## Premises and conventions

A transmitted-electron energy-loss spectrum is recorded in channels centred at energy losses $E_i$. The spectrum holds a smooth background and, above a threshold $E_k$, the ionisation edge of a dilute element. The aim is the smallest atomic fraction $f$ of that element whose edge stands above the noise by a chosen factor $s$.

The derivation uses these premises.

1. The counts $n_i$ are detected electrons. They are independent Poisson variables, so the variance of each equals its mean.
2. The mean background is a power law in both windows used below, $B_i = A\,E_i^{-r}$ with unknown $A$ and $r$.
3. The background is fitted by maximum likelihood in a pre-edge window $\mathcal F$ that contains no edge counts. It is then extrapolated to a signal window $\mathcal S$, which begins at $E_k$ and has width $\Delta$. The windows do not overlap.
4. The counts are large enough that the fit errors may be treated to first order in the count fluctuations.
5. Ionisation of the dilute element is independent of all other scattering and is treated to first order in its areal density. The acceptance of an electron that undergoes both kinds of event is the product of the separate acceptances.
6. The low-loss and core-loss spectra refer to the same exposure and the same collection aperture.

The specimen has a total areal density $N$ of atoms of all elements, and the dilute element has areal density $N_k = fN$. Sums of expected counts are written

$$
I_f=\sum_{i\in\mathcal F}B_i,\qquad I_b=\sum_{j\in\mathcal S}B_j .
$$

The expected edge counts in $\mathcal S$ are $I_k$. The signal-to-noise ratio is the expected net edge count divided by its standard deviation.

## Edge counts and the partial cross-section

Let $J_l(E')$ be the low-loss spectrum per unit energy, with the zero-loss electrons placed at $E'=0$ and included in every integral that starts there. Let $d\sigma_k/dE$ be the ionisation cross-section per atom and unit energy loss for scattering into the aperture, with $E$ here measured from the threshold. By premise 5 the losses add and the probabilities multiply, so the edge spectrum is a convolution:

$$
J_k(E)=N_k\int_0^{E}J_l(E')\,\frac{d\sigma_k}{dE}(E-E')\,dE' .
$$

Integrate over $0<E<\Delta$ and exchange the order of integration. For fixed $E'$ the remaining loss $E-E'$ runs from 0 to $\Delta-E'$, so

$$
I_k=N_k\int_0^{\Delta}J_l(E')\,\sigma_k(\Delta-E')\,dE',
\qquad
\sigma_k(u)=\int_0^{u}\frac{d\sigma_k}{dE}\,dE .
$$

Define the low-loss counts and the effective partial cross-section by

$$
I_l=\int_0^{\Delta}J_l(E')\,dE',\qquad
\sigma=\frac{1}{I_l}\int_0^{\Delta}J_l(E')\,\sigma_k(\Delta-E')\,dE' .
$$

Then

$$
I_k=fN\sigma I_l. \tag{1}
$$

If all low-loss electrons have $E'=0$, then $\sigma=\sigma_k(\Delta)$. In general $\sigma\le\sigma_k(\Delta)$, because $\sigma_k(u)$ does not decrease with $u$.

## Errors of the fitted background

Choose the threshold as reference energy and put $x_i=\ln(E_i/E_k)$. The count-weighted mean and variance of $x$ in the fit window, and its mean in the signal window, are

$$
\bar x_f=\frac{1}{I_f}\sum_{i\in\mathcal F}B_ix_i,\qquad
V_f=\frac{1}{I_f}\sum_{i\in\mathcal F}B_i(x_i-\bar x_f)^2,\qquad
\bar x_b=\frac{1}{I_b}\sum_{j\in\mathcal S}B_jx_j .
$$

The power law can be written with a centred variable,

$$
B_i=\exp\left[\alpha-r(x_i-\bar x_f)\right],
$$

where $\bar x_f$ is a fixed number, evaluated at the true parameters. Up to a term independent of the parameters, the Poisson log-likelihood is

$$
\ln L=\sum_{i\in\mathcal F}\left(n_i\ln B_i-B_i\right).
$$

Setting its derivatives with respect to $\alpha$ and $r$ to zero gives the equations for the fitted values $\hat B_i$:

$$
\sum_{i\in\mathcal F}(n_i-\hat B_i)=0,\qquad
\sum_{i\in\mathcal F}(n_i-\hat B_i)(x_i-\bar x_f)=0 .
$$

Write $\delta n_i=n_i-B_i$, and let $\delta\alpha$ and $\delta r$ be the deviations of the fitted parameters from the true ones. To first order,

$$
\hat B_i-B_i=B_i\left[\delta\alpha-\delta r\,(x_i-\bar x_f)\right].
$$

Insert this into the two equations. The cross terms vanish because $\sum_{i\in\mathcal F} B_i(x_i-\bar x_f)=0$, and the result is

$$
\delta\alpha=\frac{1}{I_f}\sum_{i\in\mathcal F}\delta n_i,\qquad
\delta r=-\frac{1}{I_fV_f}\sum_{i\in\mathcal F}\delta n_i\,(x_i-\bar x_f).
$$

By premise 1 the $\delta n_i$ are independent, with mean zero and variance $B_i$. Therefore

$$
\operatorname{var}(\delta\alpha)=\frac{1}{I_f},\qquad
\operatorname{var}(\delta r)=\frac{\sum_{i\in\mathcal F} B_i(x_i-\bar x_f)^2}{(I_fV_f)^2}=\frac{1}{I_fV_f},
$$

$$
\operatorname{cov}(\delta\alpha,\delta r)=-\frac{\sum_{i\in\mathcal F} B_i(x_i-\bar x_f)}{I_f^2V_f}=0 .
$$

## The extrapolation factor

Let $\hat I_b$ be the sum of the extrapolated background over the signal window. Its first-order error is

$$
\hat I_b-I_b=\sum_{j\in\mathcal S}B_j\left[\delta\alpha-\delta r\,(x_j-\bar x_f)\right]
=I_b\left[\delta\alpha-\delta r\,(\bar x_b-\bar x_f)\right].
$$

The mean of this error is zero at this order. Since the two parameter errors are uncorrelated, their variances add:

$$
\operatorname{var}(\hat I_b)=\frac{I_b^2}{I_f}\left[1+\frac{(\bar x_b-\bar x_f)^2}{V_f}\right].
$$

Define $h=1+\operatorname{var}(\hat I_b)/I_b$. Then

$$
h=1+\frac{I_b}{I_f}\left[1+\frac{(\bar x_b-\bar x_f)^2}{V_f}\right]. \tag{2}
$$

The leading 1 in $h$ represents the counting noise of the background inside the signal window. The first term in the bracket comes from the fitted amplitude. The second comes from the fitted exponent; at fixed $V_f$ it grows as the square of $\bar x_b-\bar x_f$.

## Signal-to-noise ratio and detection limit

Let $T$ be the total count in the signal window. It is Poisson distributed with mean and variance $I_b+I_k$. The net edge count is estimated by $\hat I_k=T-\hat I_b$, whose mean is $I_k$ to first order. The windows do not overlap, so $T$ and $\hat I_b$ are independent and their variances add even though the counts are subtracted:

$$
\operatorname{var}(\hat I_k)=I_k+I_b+\operatorname{var}(\hat I_b)=I_k+hI_b .
$$

The signal-to-noise ratio is therefore

$$
\rho=\frac{I_k}{\sqrt{I_k+hI_b}} . \tag{3}
$$

At fixed background,

$$
\frac{d\rho}{dI_k}=\frac{I_k/2+hI_b}{(I_k+hI_b)^{3/2}}>0 ,
$$

so the condition $\rho\ge s$ defines a single lower limit on $I_k$. Setting $\rho=s$ gives $I_k^2-s^2I_k-s^2hI_b=0$, whose positive root is

$$
I_k=\frac{s^2}{2}+s\sqrt{hI_b+\frac{s^2}{4}}
=s\sqrt{hI_b}\left(\varepsilon+\sqrt{1+\varepsilon^2}\right),\qquad
\varepsilon=\frac{s}{2\sqrt{hI_b}} .
$$

For a weak edge, $\varepsilon\ll1$ and the bracket tends to 1. Equation (1) then converts the edge counts into an atomic fraction:

$$
\boxed{\,f_{\min}=\frac{s\sqrt{hI_b}}{N\sigma I_l}\,} \tag{4}
$$

Without the weak-edge approximation, the right-hand side is multiplied by $\varepsilon+\sqrt{1+\varepsilon^2}$.

Equation (4) also fixes the dependence on exposure. If every expected count is multiplied by $g$, the ratio $I_b/I_f$ and the weighted means in equation (2) are unchanged, and so is $h$. The numerator of equation (4) grows as $\sqrt g$ and the denominator as $g$, so $f_{\min}\propto g^{-1/2}$. A fourfold exposure halves the detection limit.

## Illustration: a boron K edge in heavily doped silicon

Consider a model film of boron-doped silicon, 50 nm thick. The model assumes a total atomic density of 5 × 10²² cm$^{-3}$, a boron K threshold of 190 eV and an effective partial cross-section of 10⁻²⁰ cm$^2$. It also assumes 10¹⁰ low-loss counts and a background exponent $r=$ 3, with 3 × 10⁶ expected background counts per channel at the threshold energy. The background is a single power law across both windows.

The channels are 1 eV wide. The fit window runs from 160 to 185 eV and the signal window from 190 to 240 eV. The required signal-to-noise ratio is $s=$ 3.

With energies at the channel centres, the sums defined above give:

| Quantity | Value |
|---|---|
| $I_f$ | 1.01 × 10⁸ |
| $I_b$ | 1.06 × 10⁸ |
| $\bar x_b-\bar x_f$ | 0.211 |
| $V_f$ | 0.00175 |
| $h$ | 28.7 |

The term $(\bar x_b-\bar x_f)^2/V_f$ is 25.4. It exceeds 1, so the uncertainty of the exponent contributes more to the extrapolation noise than that of the amplitude. The relative standard deviation of the extrapolated background is $\sqrt{(h-1)/I_b}=$ 5.1 × 10⁻⁴.

The areal density is the atomic density times the thickness, $N=$ 2.50 × 10¹⁷ cm$^{-2}$. Equation (4) gives

$$
f_{\min}=\frac{s\sqrt{hI_b}}{N\sigma I_l},
$$

which evaluates to 0.663 atomic percent. Multiplied by the total atomic density, this is a boron concentration of 3.32 × 10²⁰ cm$^{-3}$.

The weak-edge parameter is $\varepsilon=$ 2.7 × 10⁻⁵, and the full root of the quadratic raises the limit by a relative amount of 2.7 × 10⁻⁵. If the background were known without fitting error, $h$ would equal 1 and the limit would be 0.124 atomic percent. In this model, extrapolation noise raises the detection limit by the factor $\sqrt h=$ 5.36.

How far does a wider fit window lower the detection limit? The plot shows equation (4) against the width of the fit window, with its upper end held at 185 eV, the signal window and all other parameters as above, and the sums over the fit window replaced by integrals. The limit falls steeply at first and then more slowly, and over the whole range most of its excess over the known-background value comes from fitting the exponent.

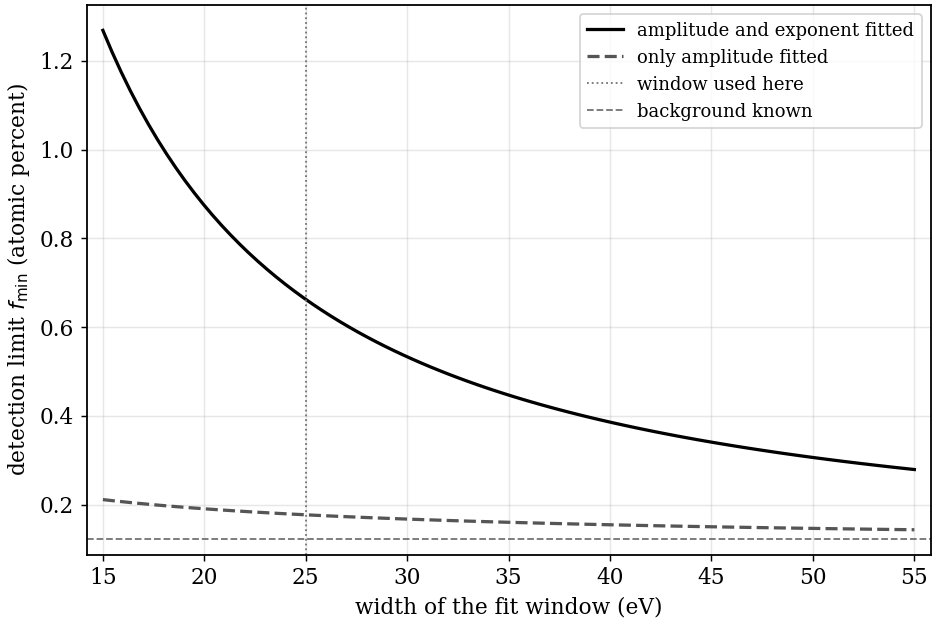

